# Why does suppressor breakdown lag behind a potential ramp?

**Question.** I use a slow potential ramp to start the filling of copper vias from a bath that contains a suppressor. In my model the suppressed surface becomes unstable at a definite threshold potential. On a ramp, the bare fraction reaches a detectable value beyond that threshold. How large is this delay in potential, how does it depend on the scan rate, and does it add to the hysteresis of a forward and return scan?

**Answer.** If the ramp crosses the threshold with bare fraction $u_c$, and activation is detected at a small bare fraction $u_d>u_c$, the delay in potential is

$$\Delta\simeq\sqrt{\frac{2s}{b\,kC}\ln\frac{u_d}{u_c}} .$$

Here $s$ is the scan rate, $b$ the Tafel factor and $kC$ the adsorption rate. The derivation below also gives the conditions, including what must be held fixed for the root law in $s$.

## Premises and conventions

Let $\eta$ be the cathodic overpotential, counted positive for deposition. A ramp towards more negative electrode potential raises $\eta$, and $s=d\eta/dt>0$ is constant. Consider one uniform patch of copper surface, such as a via bottom, with bare fraction $u$ and suppressor coverage $1-u$.

1. Suppressor adsorbs on bare sites at the rate $\kappa u$, with $\kappa=kC$. The concentration $C$ at the patch is constant.
2. Metal deposits on bare sites alone, at a rate proportional to $u\,e^{b\eta}$.
3. Deposition removes suppressor in proportion to the deposition rate and to the coverage. Bare sites therefore appear at the rate $g(\eta)\,u(1-u)$, with $g=g_0e^{b\eta}$.
4. The parameters $b$, $k$ and $g_0$ are constant during the ramp.

The balance of bare sites is

$$\frac{du}{dt}=u\,\big[g(\eta)(1-u)-\kappa\big].$$

For $u\to0$ the relative growth rate is $g-\kappa$. The suppressed state thus loses stability at the overpotential $\eta_c$ where $g(\eta_c)=\kappa$. Set $t=0$ at this crossing, so that $\eta=\eta_c+st$ and

$$g=\kappa e^{bst}.$$

The delay is $\Delta=st_d$, where $t_d$ is the first time at which $u=u_d$.

## Growth after the threshold

First drop the term $gu^2$. Its effect is bounded in a later section. Call the solution of the remaining linear equation $U$:

$$\frac{d\ln U}{dt}=\kappa\left(e^{bst}-1\right),\qquad U(0)=u_c .$$

The growth rate is zero at the threshold and rises from there. This is the origin of the delay. Integration from $0$ to $t$ gives

$$\ln\frac{U}{u_c}=\kappa\left[\frac{e^{bst}-1}{bs}-t\right].$$

Define $y=bst$, which is $b$ times the potential travelled beyond the threshold, and $L=\ln(u_d/u_c)$. Then $U=u_d$ at the value $y_d$ that satisfies

$$e^{y_d}-1-y_d=\frac{bsL}{\kappa}. \tag{1}$$

The left side increases with $y_d$ for $y_d>0$, so there is one positive solution.

## The square root, with bounds

Let

$$q=\sqrt{\frac{2bsL}{\kappa}},$$

so that equation (1) reads $e^{y_d}-1-y_d=q^2/2$. The exponential series gives

$$e^y-1-y=\frac{y^2}{2}\sum_{j=0}^{\infty}\frac{2\,y^j}{(j+2)!}.$$

For $y>0$ the sum exceeds its first term, which is 1. It is also smaller than $\sum_j y^j/j!=e^y$, because $2/[(j+1)(j+2)]\le1$, with strict inequality for $j\ge1$. Hence

$$y_d<q<y_d\,e^{y_d/2}.$$

Since $y_d<q$, the second inequality also gives $y_d>q\,e^{-q/2}$. Together,

$$q\,e^{-q/2}<y_d<q .$$

The ratio $y_d/q$ therefore tends to 1 as $q\to0$. Dividing $y_d\simeq q$ by $b$ gives

$$\boxed{\;\Delta\simeq\frac{q}{b}=\sqrt{\frac{2s\ln(u_d/u_c)}{b\,kC}}\;}\qquad (b\Delta\ll1). \tag{2}$$

The next term of the series shows the sign and size of the first correction. From $q^2=y_d^2(1+y_d/3+\dots)$ follows $q=y_d(1+y_d/6+\dots)$. Equation (2) thus overestimates the solution of (1) by the relative amount $b\Delta/6$ to leading order.

The delay in time is $t_d=\Delta/s$, which varies as $s^{-1/2}$ at fixed $u_c$. A faster ramp activates the surface sooner in time but further beyond the threshold in potential.

## When may the quadratic term be dropped?

The condition $u_d\ll1$ is not sufficient by itself. Near the threshold $g-\kappa$ vanishes, while the dropped relative rate $gu$ does not. The full balance can be solved to see what is needed. With $w=1/u$ it becomes linear:

$$\frac{dw}{dt}=-(g-\kappa)w+g .$$

Its solution with $u(0)=u_c$ is

$$u(t)=\frac{U(t)}{1+J(t)},\qquad J(t)=\int_0^t g\,U\,dt' . \tag{3}$$

At detection, $\ln(U/u_c)=L+\ln(1+J)$. The linear result therefore requires $\ln(1+J)\ll L$.

To bound $J$ at $y_d$, write $m=\kappa/(bs)$ and $\Phi(y)=m(e^y-1-y)$, so that $U=u_ce^{\Phi}$ and

$$J=m\int_0^{y_d}e^{y}\,U\,dy .$$

The function $\Phi$ is convex, with $\Phi(0)=0$ and $\Phi(y_d)=L$. It lies below its chord, so $\Phi(y)\le Ly/y_d$ and

$$U\le u_d\,e^{-L(1-y/y_d)} .$$

The integral of this bound over $y$ is smaller than $u_dy_d/L$. Also $L/m=e^{y_d}-1-y_d>y_d^2/2$, hence $m<2L/y_d^2$. With $e^y\le e^{y_d}$ in the integrand,

$$J<\frac{2u_d\,e^{y_d}}{y_d}. \tag{4}$$

For $b\Delta\ll1$ it is thus sufficient that $2u_d/(b\Delta)\ll L$. The root law holds in the window

$$\frac{2u_d}{L}\ll b\Delta\ll1 .$$

The upper end limits how fast the ramp may be. The lower end limits how slow it may be at a given detection level.

## What this means for hysteresis

Let the return scan cross the same level $u_d$ at overpotential $\eta_r$. The width of the loop at this level is

$$(\eta_c+\Delta)-\eta_r=\Delta+(\eta_c-\eta_r).$$

The delay $\Delta$ is one additive part of the width. By (2), this part grows as $\sqrt{s}$ when $u_c$, $u_d$, $b$ and $kC$ are held fixed. The condition on $u_c$ matters, because the approach to the threshold can make $u_c$ depend on $s$. Two cases show how. Both use the tangent form $g-\kappa\simeq\kappa bst$ of the growth rate and the linear equation for $u$.

**No source of bare sites.** Start the ramp a distance $H$ below the threshold with bare fraction $u_0<u_d$. The bare fraction decays until the threshold is reached:

$$u_c=u_0\exp\left(-\frac{b\kappa H^2}{2s}\right).$$

Insertion into (2) gives

$$\Delta^2=H^2+\frac{2s}{b\kappa}\ln\frac{u_d}{u_0}.$$

With $H$ and $u_0$ fixed, this delay does not follow $\sqrt{s}$. It tends to $H$ in the slow limit of this linear model.

**A constant source.** Let bare sites also open at a small constant rate $\varepsilon$, and let the ramp start far below the threshold. With $a=b\kappa s$,

$$\frac{du}{dt}=at\,u+\varepsilon,\qquad u(t)=\varepsilon\int_{-\infty}^{t}e^{a(t^2-t'^2)/2}\,dt' .$$

At $t=0$ the Gaussian integral gives

$$u_c=\varepsilon\sqrt{\frac{\pi}{2b\kappa s}} .$$

With $x=t\sqrt{a/2}$ the solution is $u=u_c\,e^{x^2}(1+\operatorname{erf}x)$. For $u_d>u_c$, detection occurs at the positive $x_d$ that satisfies

$$x_d^2+\ln(1+\operatorname{erf}x_d)=\ln\frac{u_d}{u_c},\qquad \Delta=x_d\sqrt{\frac{2s}{b\kappa}} .$$

The right side of the first relation contains $\tfrac12\ln s$, and its left side increases with $x_d$. So $x_d$ rises with $s$, and $\Delta$ grows faster than $\sqrt{s}$ through this logarithm. The plain root law belongs to ramps that arrive at the threshold with the same $u_c$ and have no further source after it.

## Numerical illustration: a slow ramp on a model copper via

Take a via bottom at 298 K and a ramp of 1 mV/s. The model parameters are assumed:

| Quantity | Assumed value |
|---|---|
| cathodic transfer coefficient $\alpha_c$ | 0.5 |
| adsorption rate $kC$ | 10 s⁻¹ |
| bare fraction at threshold $u_c$ | 0.0001 |
| detection level $u_d$ | 0.01 |

The Tafel factor is $b=\alpha_cF/(RT)$, or 19.5 V⁻¹, and $L=\ln(u_d/u_c)$ is 4.61. Equation (2) gives

**$\Delta$ = 6.88 mV**, reached 6.88 s after the threshold crossing.

The conditions can be checked with the same inputs:

- **Small $b\Delta$.** The value of $q$ is 0.134. Solving (1) numerically gives a delay of 6.73 mV, so the root formula is high by 2.2 %.
- **Quadratic term.** At the solution of (1), $J$ is 0.0944, below the bound 0.174 from (4). The correction $\ln(1+J)$ is 2.0 % of $L$.
- **Full balance.** By (3), the bare fraction is 0.00914 at the solution of (1), still below $u_d$. At the delay given by the root formula it is 0.0111, already above $u_d$. Since $u\le U$, the full model cannot reach $u_d$ before the solution of (1). Its first crossing therefore lies between 6.73 mV and 6.88 mV.

In this model the activation is detected at an electrode potential about 6.9 mV more negative than the threshold, and the delay adds that amount to the loop width. At four times the scan rate and the same $u_c$, equation (2) gives twice the delay, 13.8 mV.

How well does the square-root law describe the delay as the ramp becomes faster? The plot shows $\Delta$ against $s$ from equation (2) and from the numerical solution of (1), with $T$ = 298 K, $\alpha_c$ = 0.5, $kC$ = 10 s⁻¹, $u_c$ = 0.0001 and $u_d$ = 0.01 held fixed. The curves nearly coincide for slow ramps and then separate: at 100 mV/s the root formula gives 68.8 mV, while (1) gives 56.3 mV.

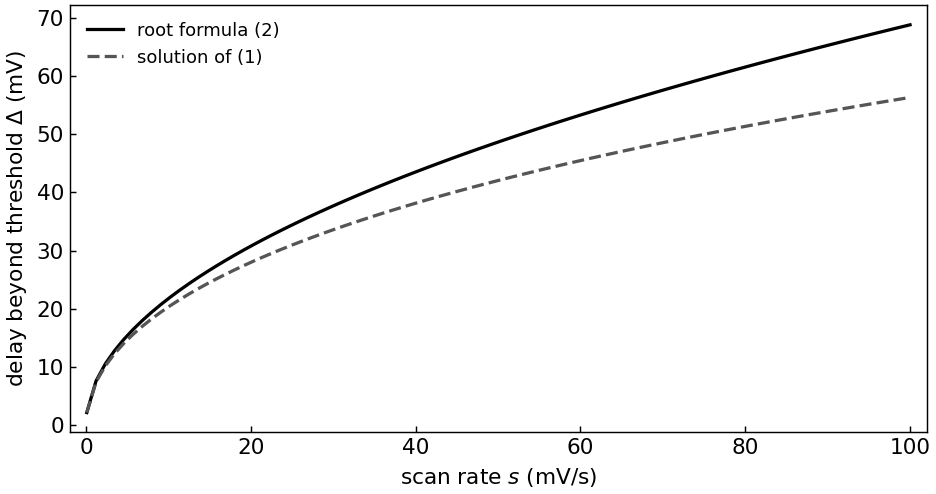

